Appendix A. The density-fitted Coulomb gradient in the overlap metric: a wrong derivation and its repair

A.1 Definitions

The robust form of the density-fitted Coulomb energy has an error quadratic in the density error for any fitting coefficients, but it is stationary in those coefficients at a single point, the Coulomb-metric fit. The derivation in Section A.2 confuses these two properties and is wrong.

Atomic units are used, with lengths in bohr (a₀) and energies in hartree (E_h). The orbital basis functions χ_μ and the linearly independent auxiliary functions φ_K are real Gaussians that move with the nuclei. The electron density is ρ = Σ D_μν χ_μ χ_ν, where D is the symmetric, spin-summed density matrix. A sum without limits runs over all repeated indices. Two positive-definite scalar products are needed,

(f|g) = ∬ f(r₁) g(r₂)/|r₁ − r₂| d³r₁ d³r₂,   ⟨f|g⟩ = ∫ f(r₁) g(r₁) d³r₁.

With μν standing for χ_μ χ_ν and K for φ_K, they define

d_K = (ρ|K) = Σ D_μν (μν|K),   V_KL = (K|L),
s_K = ⟨ρ|K⟩ = Σ D_μν ⟨μν|K⟩,   S_KL = ⟨K|L⟩.

The matrices V and S are symmetric and positive definite. The unfitted Coulomb energy is E_J = ½(ρ|ρ). For trial coefficients b, the density error is Δ_b = ρ − Σ b_K φ_K and the robust form is

U(b) = b·d − ½ b·Vb.   (1)

Expanding (Δ_b|Δ_b) = (ρ|ρ) − 2b·d + b·Vb gives

E_J − U(b) = ½(Δ_b|Δ_b).   (2)

The Coulomb-metric coefficients c° minimise (Δ_b|Δ_b), and the overlap-metric coefficients c minimise ⟨Δ_b|Δ_b⟩. They satisfy

Vc° = d,   (3)
Sc = s.   (4)

The energy to be differentiated is E_fit = U(c), and Δ without a subscript is the density error of the overlap fit. A superscript x denotes the derivative with respect to a nuclear coordinate x at fixed D, including the motion of both basis sets. The change of D is added in Section A.5.

A.2 The wrong attempt

The following four lines lead to a wrong gradient.

Line 1. The energy depends on x through d, V and c, so the chain rule gives

E_fitˣ = c·dˣ − ½ c·Vˣc + (∂U/∂b)·cˣ,

with ∂U/∂b evaluated at b = c.

Line 2. By Eq. (2), the error of the robust form is quadratic in the density error, whichever metric supplied the coefficients.

Line 3. The robust form is therefore stationary in the coefficients for any metric, and the term containing cˣ can be dropped.

Line 4. The gradient of the overlap-fitted energy is then claimed to be

G_x = Σ D_μν c_K (μν|K)ˣ − ½ Σ c_K c_L (K|L)ˣ.   (5, wrong as a gradient)

A.3 The symptom in a model of water

Take a model water molecule with an assumed O–H distance R = 1.8 a₀ and an assumed bond angle θ = 105°. Its ten electrons are distributed over spherical Gaussians of unit charge, g_a(t) = (a/π)^(3/2) exp(−at²), where t is the distance from the centre. All populations and exponents in the following table are assumed parameters.

Component | Centre | Electrons | Exponent (a₀⁻²)
Core | O | 2 | 10
Valence | O | 6 | 0.8
Hydrogen, each | H | 0.5 | 0.6
Bond, each | O–H midpoint | 0.5 | 1.0

Populations and exponents stay fixed when the centres move. This prescription takes the place of holding D fixed, since ρ enters Eqs. (1), (3) and (4) through d and s.

The auxiliary set consists of the four atom-centred Gaussians of the table and contains no bond function. Changes of θ and of the common bond length R preserve the mirror plane between the hydrogens, so their two coefficients are equal. Three functions then suffice: the core function φ₁, the valence function φ₂, and the sum φ₃ of the two hydrogen functions.

For exponents a and a′ on centres a distance t apart, put κ = aa′/(a + a′). The Gaussian integrals are

⟨g_a|g_a′⟩ = (κ/π)^(3/2) exp(−κt²),   (g_a|g_a′) = erf(√κ t)/t,   (6)

and the second tends to 2√(κ/π) as t → 0. The hydrogens are 2R sin(θ/2) apart and the bond midpoints R sin(θ/2) apart. Each midpoint lies R/2 from its own two atoms and R√(5/4 − cos θ) from the other hydrogen.

Equation (4) gives c = (1.996, 6.651, 0.8381) and E_fit = 40.3115 E_h. The wrong formula (5) gives

G_R = -2.39060 E_h/a₀,   G_θ = -0.09991 E_h/rad.

These values can be checked against the energy they are supposed to differentiate. Form the central difference

Q(h) = [E_fit(R + h) − E_fit(R − h)]/(2h),   (7)

solving Eq. (4) afresh at each geometry. By Taylor's theorem Q(h) differs from the derivative by a term of order h², so Q(h) − G_R would tend to zero if Eq. (5) were right.

h (a₀) | Q(h) (E_h/a₀) | Q(h) − G_R (E_h/a₀)
0.1 | -2.384933 | 0.005663
0.01 | -2.386657 | 0.003939
0.001 | -2.386674 | 0.003922

The discrepancy levels off at a nonzero value. As a control, replace c by c° in both the energy and Eq. (5), keeping the same Coulomb integrals and their derivatives. The discrepancy at the smallest step then drops to 1.8 × 10⁻⁷ E_h/a₀, which points to the choice of coefficients as the cause.

A second symptom needs no energies. The mixed second derivatives of a smooth function are equal, so a gradient must make

Ω = ∂G_θ/∂R − ∂G_R/∂θ

vanish. Central differences of Eq. (5) give Ω = 0.00294 E_h/(a₀ rad). By Green's theorem, G has a nonzero integral around a small closed loop in the (R, θ) plane, so it is not the gradient of any energy.

A check of the net force misses the fault. A rigid translation leaves d and V unchanged, so the Cartesian components of Eq. (5) sum to zero over the nuclei for any coefficients.

A.4 The faulty line

Lines 1 and 2 are correct, and the fault is the inference in Line 3. Differentiating Eq. (1) gives ∂U/∂b = d − Vb. At b = c this is the Coulomb residual

r = d − Vc = V(c° − c),   r_K = (K|Δ).   (8)

For a change δ of the coefficients,

U(c + δ) − U(c) = r·δ − ½ δ·Vδ.   (9)

Since V is positive definite, U is stationary at c if and only if c = c°. The quadratic error in Eq. (2) has zero slope at its minimum, and the overlap fit in general lies away from that minimum. Equation (4) imposes ⟨K|Δ⟩ = 0, whereas stationarity requires (K|Δ) = 0.

In the model the residual is r = (−0.115, −0.114, −0.215) E_h. Setting δ = c° − c in Eq. (9) shows that E_fit lies below the stationary value U(c°) by ½ r·V⁻¹r = 0.0122 E_h.

Restoring the dropped term in Line 1 gives

G_x = E_fitˣ − r·cˣ.   (10)

The plateau of Q(h) − G_R is therefore r·∂c/∂R. When Eq. (10) is inserted into the definition of Ω, the mixed second derivatives of E_fit and of c cancel, leaving

Ω = (∂r/∂θ)·(∂c/∂R) − (∂r/∂R)·(∂c/∂θ).   (11)

Both symptoms thus come from the same omitted term.

A.5 The mended derivation

For the Coulomb metric, Eq. (3) makes ∂U/∂b vanish at c°. Line 1 then gives

[U(c°)]ˣ = Σ D_μν c°_K (μν|K)ˣ − ½ Σ c°_K c°_L (K|L)ˣ.   (12)

This is the gradient without fitting-coefficient response. Its premise is that the coefficients in the energy solve Eq. (3).

For the overlap metric the term r·cˣ has to be evaluated. Differentiating Eq. (4) gives

S cˣ = sˣ − Sˣc.   (13)

Define a response vector z by

Sz = r = d − Vc.   (14)

Because S is symmetric,

r·cˣ = (Sz)·cˣ = z·(S cˣ) = z·(sˣ − Sˣc).

Equation (14) contains no derivative with respect to x, so one solution serves all nuclear coordinates. The mended gradient is

E_fitˣ = Σ D_μν c_K (μν|K)ˣ − ½ Σ c_K c_L (K|L)ˣ + Σ D_μν z_K ⟨μν|K⟩ˣ − Σ z_K c_L ⟨K|L⟩ˣ.   (15)

The quantity that is stationary for the overlap fit is the Lagrangian

Λ(b, y) = U(b) + y·(s − Sb).

Stationarity in the multipliers y gives b = c, and stationarity in b then gives y = z. At that point Λ equals E_fit, and its explicit derivative with respect to x is Eq. (15).

The argument used the symmetry and invertibility of S and the differentiability of the integrals. It therefore holds for any positive-definite fitting metric with differentiable integrals, once s and S are formed in that metric. Choosing the Coulomb metric gives r = 0 and z = 0, and Eq. (15) reduces to Eq. (12).

The same Lagrangian supplies the derivative with respect to the density matrix, which enters through d and s:

J_μν = ∂E_fit/∂D_μν = Σ c_K (μν|K) + Σ z_K ⟨μν|K⟩.   (16)

Consider a closed-shell self-consistent field with total energy E and Fock matrix F = ∂E/∂D, whose Coulomb part is Eq. (16). Let O be the overlap matrix of the orbital basis. The real occupied orbitals obey FC_i = ε_i OC_i and C_i·OC_i = 1, and D = 2 Σ_i C_i C_iᵀ. Differentiating the normalisation gives 2(dC_i/dx)·OC_i = −C_i·OˣC_i. The change of D therefore contributes

Σ F_μν dD_μν/dx = 4 Σ_i ε_i (dC_i/dx)·OC_i = −2 Σ_i ε_i C_i·OˣC_i   (17)

to the total gradient. This is the Pulay overlap term, which is added to Eq. (15) and to the fixed-D derivatives of the other energy terms. Its derivation requires F to be the derivative of the energy in use, so z belongs in the Fock matrix as well as in the gradient.

A.6 Size of the error in the water model

Equation (14) gives z = (0.0390, −1.06, −2.97) in atomic units. With the mended gradient, the differences Q(h) − ∂E_fit/∂R at the three steps of Section A.3 are 0.00174, 1.74 × 10⁻⁵ and 1.74 × 10⁻⁷ E_h/a₀. They fall as h², and the plateau has gone. Equations (11) and (13) give Ω = 0.00294 E_h/(a₀ rad), reproducing the second symptom.

How small must the step be for a central difference to expose the omitted term? The plot shows the discrepancy between Q(h) and each gradient at R = 1.8 a₀ and θ = 105°, with points for the three computed steps and curves that keep only the leading Taylor error Ah², where A = 0.174 E_h/a₀³ is taken from the middle step. The discrepancy of the mended gradient keeps falling as h², whereas that of the wrong formula levels off at r·∂c/∂R = 0.00392 E_h/a₀, which exceeds Ah² for steps below about 0.15 a₀.

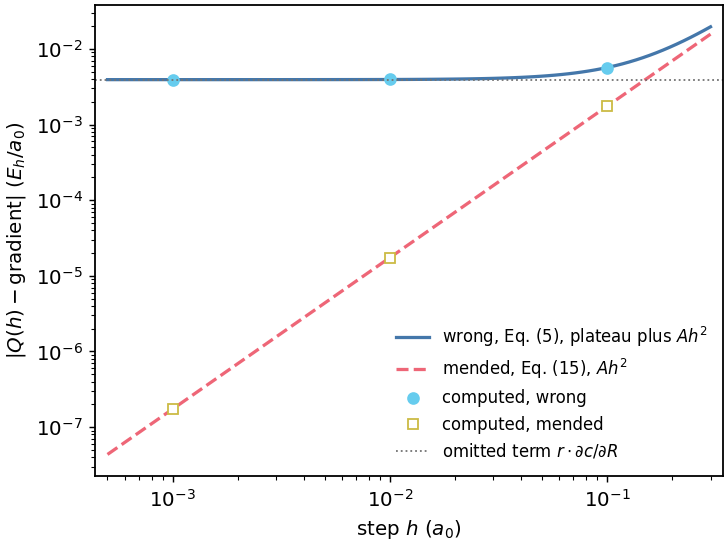

Derivative | With respect to R (E_h/a₀) | With respect to θ (E_h/rad)
Unfitted energy E_J | -2.38126 | -0.10750
Coulomb metric, Eq. (12) | -2.39495 | -0.09650
Overlap metric, mended, Eq. (15) | -2.38667 | -0.08656
Overlap metric, wrong, Eq. (5) | -2.39060 | -0.09991
Error e, wrong minus mended | -0.00392 | -0.01335

The error is 0.16% of the magnitude of the mended stretching derivative and 15% of that of the bending derivative. The wrong value lies farther from the unfitted derivative than the mended one for the stretch, but closer to it for the bend. Closeness to the unfitted result therefore does not establish that a formula differentiates the fitted energy.

A change δR moves each hydrogen by δR along its bond, and a change δθ moves each by R δθ/2 at right angles to the bond. The gradient error on one hydrogen thus has components e_R/2 and e_θ/R. The force on each hydrogen is wrong by a vector of magnitude

√[(e_R/2)² + (e_θ/R)²] = 0.00767 E_h/a₀ = 0.394 eV/Å.

The dependence of this error on the assumed populations follows from Eqs. (4) and (8). The atom-centred part of ρ lies in the auxiliary space, so it adds constants to c and nothing to r. The remainder of c, and hence both cˣ and r, is proportional to the population q_B of each bond Gaussian. The error −r·cˣ is consequently proportional to q_B² and independent of the atom-centred populations. For the assumed geometry and exponents of this model,

e_R = (−0.0157 E_h/a₀) q_B²,   e_θ = (−0.0534 E_h/rad) q_B².